# Facet thresholds for truncating the silicon octahedron

An octahedron bounded by {111} planes lowers its surface energy at fixed volume by trading its six corners for {100} facets when $\gamma_{100}/\gamma_{111}<\sqrt3$. It does so by trading its twelve edges for {110} facets when $\gamma_{110}/\gamma_{111}<\sqrt{3/2}$. Each inequality is the threshold for that family acting alone on the octahedron. We derive both from the Wulff construction, derive them again by direct minimisation of the energy, and apply them to an oxide-lined void in silicon.

## Model and conventions

The body is a silicon crystal, or a void inside one. The axes $x,y,z$ lie along the cube axes of the lattice. There are four premises.

1. The body is a convex polyhedron whose outward unit normals $\mathbf n_i$ are drawn from those of the eight {111}, six {100} and twelve {110} planes.
2. Each facet has a positive free energy per unit area $\gamma_i$, independent of its size and equal for all members of a family. Each family contains the opposite of each of its normals, so the same formulas serve for a crystal and a void.
3. The shape-dependent free energy is $E=\sum_i\gamma_iA_i$, where $A_i$ are the facet areas. Edges, corners and elastic strain are assigned no energy.
4. Temperature and volume $V$ are fixed, and the equilibrium shape is the one of least $E$.

We write the energy ratios as

$$r=\frac{\gamma_{100}}{\gamma_{111}},\qquad q=\frac{\gamma_{110}}{\gamma_{111}},$$

and introduce the abbreviations

$$u=1-\frac{r}{\sqrt3},\qquad w=1-\frac{q}{\sqrt{3/2}}.$$

The reference octahedron is $|x|+|y|+|z|\le a$. Its corners lie at distance $a$ from the centre, its edge midpoints at $a/\sqrt2$ and its faces at $a/\sqrt3$. Its edges have length $\sqrt2\,a$, its area is $4\sqrt3\,a^2$ and its volume is $4a^3/3$.

Two fractional depths describe the cuts, $t$ at the corners and $s$ at the edges. They fix the distances of the three kinds of plane from the centre:

$$h_{111}=\frac{a}{\sqrt3},\qquad h_{100}=a(1-t),\qquad h_{110}=\frac{a(1-s)}{\sqrt2}. \tag{1}$$

## Route 1: the Wulff construction

### The shape of least energy

Let $W$ be the set of points $\mathbf x$ with $\mathbf n_i\cdot\mathbf x\le\gamma_i$ for every allowed normal, and let $V_W$ be its volume. Let $H(\mathbf n)$ be the largest value of $\mathbf n\cdot\mathbf x$ on $W$. By construction, $H(\mathbf n_i)\le\gamma_i$.

Minkowski's first inequality for convex bodies states that a convex polyhedron of volume $V$ obeys

$$\frac13\sum_iH(\mathbf n_i)A_i\ge V^{2/3}V_W^{1/3},$$

with equality if and only if it is a scaled and translated copy of $W$. Every shape allowed by premise 1 therefore has $E/3\ge V^{2/3}V_W^{1/3}$.

Now take the copy of $W$ scaled by a factor $\lambda$, so that $V=V_W\lambda^3$ and the planes lie at

$$h_i=\lambda\gamma_i. \tag{2}$$

Dividing it into pyramids, one per facet with the apex at the centre, gives $V=\tfrac13\sum_ih_iA_i=\lambda E/3$. Its energy thus obeys $E/3=V/\lambda=V^{2/3}V_W^{1/3}$, which attains the bound. This is Wulff's theorem: at equilibrium each plane lies at a distance proportional to its energy. The argument also holds when a family is left off the list of allowed normals.

### When a plane carries a facet

A plane placed by Eq. (2) may miss the body enclosed by the others. To decide whether it does, consider its foot point $h_i\mathbf n_i$, the point of the plane nearest the centre.

Each allowed normal is a rotation axis of $W$: fourfold for {100}, threefold for {111} and twofold for {110}. A facet of nonzero area therefore has its centroid at the foot point. The centroid of a convex facet lies in its interior, so it is strictly inside all the other planes. Conversely, if the foot point is strictly inside all the other planes, so is a small patch around it, and the facet exists.

Facet $i$ is thus present if and only if $h_i\,\mathbf n_i\cdot\mathbf n_j<h_j$ for every $j\ne i$. By Eq. (2), this reads

$$\gamma_i\cos\theta_{ij}<\gamma_j, \tag{3}$$

where $\theta_{ij}$ is the angle between the normals. Within one family the condition is satisfied because $\cos\theta_{ij}<1$. Between two families, the pair with the largest cosine sets the limit:

| Families | Largest $\cos\theta_{ij}$ |
|---|---|
| {100} and {111} | $1/\sqrt3$ |
| {110} and {111} | $\sqrt{2/3}$ |
| {100} and {110} | $1/\sqrt2$ |

### The thresholds

Allow {111} and {100}. Equation (3) for a {100} facet becomes $\gamma_{100}/\sqrt3<\gamma_{111}$. Allow {111} and {110} instead, and for a {110} facet it becomes $\sqrt{2/3}\,\gamma_{110}<\gamma_{111}$. Hence

$$\boxed{\ \text{corners truncated: } r<\sqrt3,\qquad \text{edges truncated: } q<\sqrt{3/2}\ } \tag{4}$$

The limits are 1.732 and 1.225. At equality the plane touches a corner or an edge and has zero area. Below threshold, Eqs. (1) and (2) give $\sqrt3(1-t)=r$ and $\sqrt{3/2}\,(1-s)=q$, so the equilibrium depths are $t=u$ and $s=w$.

When all three families are allowed, each must pass Eq. (3) against both of the others:

| Family | Present if and only if |
|---|---|
| {100} | $r<\sqrt3$ and $r<\sqrt2\,q$ |
| {110} | $q<\sqrt{3/2}$ and $q<\sqrt2\,r$ |
| {111} | $r>1/\sqrt3$ and $q>\sqrt{2/3}$ |

The corner threshold in Eq. (4) is therefore unchanged by competition when $q\ge\sqrt{3/2}$, and the edge threshold is unchanged when $r\ge\sqrt3/2$. The octahedron stays uncut if and only if $r\ge\sqrt3$ and $q\ge\sqrt{3/2}$.

## Route 2: direct minimisation at fixed volume

This route makes no use of Eq. (2). We cut the octahedron, calculate its areas and volume, and adjust $a$ to restore the volume. The reference energy is that of the uncut octahedron of volume $V$:

$$E_0=4\sqrt3\,\gamma_{111}a_0^2,\qquad V=\tfrac43a_0^3.$$

### Cutting the corners

Remove a pyramid of height $ta$ from each corner. The six pyramids do not overlap for $0\le t\le\tfrac12$. Each has a square base of area $2t^2a^2$, four sloping faces of total area $2\sqrt3\,t^2a^2$, and volume $\tfrac23t^3a^3$. What remains has

$$A_{111}=4\sqrt3\,a^2(1-3t^2),\qquad A_{100}=12a^2t^2,\qquad V=\tfrac43a^3(1-3t^3). \tag{5}$$

Here and below, $A_{hkl}$ is the total area of a family. With $r=\sqrt3(1-u)$, the energy is

$$E=\gamma_{111}(A_{111}+rA_{100})=4\sqrt3\,\gamma_{111}a^2(1-3ut^2).$$

Eliminating $a$ in favour of $V$ gives

$$f(t)=\frac{E}{E_0}=\frac{1-3ut^2}{(1-3t^3)^{2/3}},$$

and its logarithmic derivative is

$$\frac{d\ln f}{dt}=-\frac{6ut}{1-3ut^2}+\frac{6t^2}{1-3t^3}=\frac{6t\,(t-u)}{(1-3ut^2)(1-3t^3)}. \tag{6}$$

The two factors in the denominator are proportional to the energy and the volume, so both are positive. For $t>0$ the slope has the sign of $t-u$.

If $u\le0$, every cut raises the energy. If $u>0$, a shallow cut lowers it. The corners are therefore truncated when $u>0$, which is $r<\sqrt3$. For $0<u\le\tfrac12$ the minimum lies at

$$t=u,\qquad \frac{E}{E_0}=(1-3u^3)^{1/3}. \tag{7}$$

### Cutting the edges

Start again from the uncut octahedron. Impose $|x|+|y|\le a(1-s)$ and the corresponding conditions on the other two pairs of coordinates, with $0\le s\le\tfrac13$.

On the face $x+y+z=a$ in the first octant, these conditions become $x,y,z\ge sa$. The face remains an equilateral triangle, with its sides scaled by $1-3s$.

On the new face $x+y=a(1-s)$, the {111} planes require $|z|\le sa$. The neighbouring {110} planes require $x\ge|z|$ and $y\ge|z|$. At height $z$ the face thus has length $\sqrt2\,[a(1-s)-2|z|]$, and its area is

$$\int_{-sa}^{sa}\sqrt2\,\bigl[a(1-s)-2|z|\bigr]\,dz=2\sqrt2\,a^2s(1-2s).$$

Summing over eight triangles and twelve new faces gives

$$A_{111}=4\sqrt3\,a^2(1-3s)^2,\qquad A_{110}=12\cdot2\sqrt2\,a^2s(1-2s).$$

An increase $ds$ at fixed $a$ moves each {110} plane inward by $a\,ds/\sqrt2$. Hence $dV/ds=-aA_{110}/\sqrt2$, which integrates to

$$V=\tfrac43a^3D(s),\qquad D(s)=1-9s^2+12s^3.$$

With $q=\sqrt{3/2}\,(1-w)$, the energy is

$$E=4\sqrt3\,\gamma_{111}a^2N(s),\qquad N(s)=1-3s^2-6ws(1-2s).$$

At fixed volume, $g(s)=E/E_0=N/D^{2/3}$. Inserting $N'=-6s-6w(1-4s)$ and $\tfrac13D'=-6s(1-2s)$ and factorising gives

$$\frac{d\ln g}{ds}=\frac{N'D-\tfrac23ND'}{ND}=\frac{6(s-w)(1-s)(1-3s)}{ND}. \tag{8}$$

For $0\le s<\tfrac13$ the slope has the sign of $s-w$. Every cut raises the energy if $w\le0$, and a shallow cut lowers it if $w>0$. The edges are therefore truncated when $w>0$, which is $q<\sqrt{3/2}$. For $0<w\le\tfrac13$ the minimum lies at $s=w$, where $N=D$:

$$s=w,\qquad \frac{E}{E_0}=(1-9w^2+12w^3)^{1/3}. \tag{9}$$

Both thresholds and both depths agree with Route 1. Expanding Eqs. (7) and (9) just below threshold gives fractional energy savings of $u^3$ for the corners and $3w^2$ for the edges, to leading order.

The energy ratio, $r$ for the corners or $q$ for the edges, is varied in the plot, which shows the saving $1-E/E_0$ at the optimum depth for each family acting alone at fixed volume. The edge saving vanishes quadratically at $q$ = 1.225 and the corner saving cubically at $r$ = 1.732, so the corners gain very little until $r$ is well below its threshold. Above its threshold a family leaves the octahedron uncut and saves nothing.

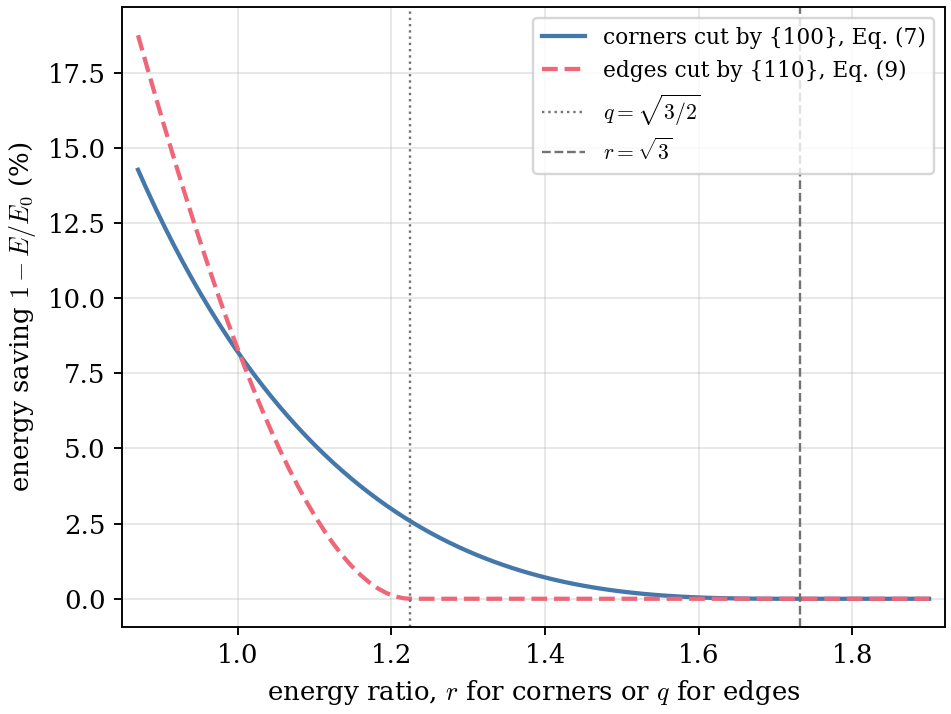

## An oxide-lined void with equal {100} and {111} energies

Model the lined wall as a sharp boundary. Its energy per unit area is the silicon–oxide interface energy plus an orientation-independent term for the lining and its inner surface. Assume equal {100} and {111} interface energies. Then $r=1$, whatever the size of the added term.

Since $1<\sqrt3$, the corners are cut. For $q\ge\sqrt{3/2}$ no {110} facets form, and the depth is $t=u=1-1/\sqrt3$, or 0.423. This is below $\tfrac12$, so Eq. (5) applies and the void has six squares and eight hexagons. The areas reduce to

$$A_{100}=8(2-\sqrt3)\,a^2,\qquad A_{111}=12(2-\sqrt3)\,a^2.$$

The {100} facets make up two fifths of the wall. By Eq. (2), all fourteen facets lie at the same distance from the centre.

For a numerical example, take a void of volume 10⁶ nm³. Assume wall energies of 1 J/m² for {111} and {100}, and 1.3 J/m² for {110}, which is above the edge threshold. Equations (5) and (7) give these values for the model:

| Quantity | Formula | Value |
|---|---|---|
| Distance from centre to a removed corner | $a$ | 99.0 nm |
| Width between opposite facets | $2a/\sqrt3$ | 114 nm |
| Side of a {100} square | $\sqrt2\,ua$ | 59.2 nm |
| Edge shared by two {111} facets | $\sqrt2\,a(1-2u)$ | 21.7 nm |
| Wall energy | $E$ | 5.25 × 10⁻¹⁴ J |
| Saving relative to the uncut octahedron | $1-E/E_0$ | 8.20 % |

The method of Route 2 also gives the {110} threshold of this truncated shape. Twelve edges of length $\ell=\sqrt2\,a(1-2u)$ still join pairs of {111} facets. A shallow cut along one of them creates a {110} strip of width $2sa$. It removes a strip of width $\sqrt{3/2}\,sa$ from each of the two adjoining facets. The end corrections and the lost volume are of order $s^2$, so

$$\Delta E=12\,\ell\cdot2sa\left(\gamma_{110}-\sqrt{3/2}\,\gamma_{111}\right)+O(s^2).$$

The cut pays when $q<\sqrt{3/2}$, as Route 1 requires for $r=1$. In the example this means a {110} wall energy below 1.22 J/m². The three-family conditions of Route 1 give the full sequence for $r=1$:

| Range of $q$ | Families on the void |
|---|---|
| $q\ge\sqrt{3/2}$ | {111}, {100} |
| $\sqrt{2/3}<q<\sqrt{3/2}$ | {111}, {100}, {110} |
| $1/\sqrt2<q\le\sqrt{2/3}$ | {100}, {110} |
| $q\le1/\sqrt2$ | {110} |

## What each route assumes

**Both routes** rest on the four premises. The energy is a sum of area terms with size-independent coefficients, so the thresholds depend on the energy ratios and are independent of the volume. They apply to a body that has reached its shape of least energy among the three allowed families.

**Route 1** takes Minkowski's inequality as given, which requires convex bodies. It assumes no symmetry of the competing shapes, so it finds the global minimum among all convex polyhedra with the allowed normals. The cubic symmetry of the energies enters in the foot-point test, Eq. (3). The route covers all positive $r$ and $q$, including competition between {100} and {110}, without calculating a facet area.

**Route 2** uses elementary geometry and differentiation. It assumes a trial shape in which all six corners, or all twelve edges, are cut equally. Its formulas hold for $t\le\tfrac12$ and $s\le\tfrac13$, so the minima in Eqs. (7) and (9) require $r\ge\sqrt3/2$ and $q\ge\sqrt{2/3}$ respectively. Below either threshold it proves that the uncut octahedron is not the equilibrium shape, by constructing one of lower energy. At or above threshold it proves stability against those symmetric cuts, and Route 1 extends that conclusion to every other convex shape built from the same families. Inserting its optimum depths into Eq. (1) gives $h_{100}/h_{111}=r$ and $h_{110}/h_{111}=q$, so Route 2 recovers Wulff's proportionality as a result.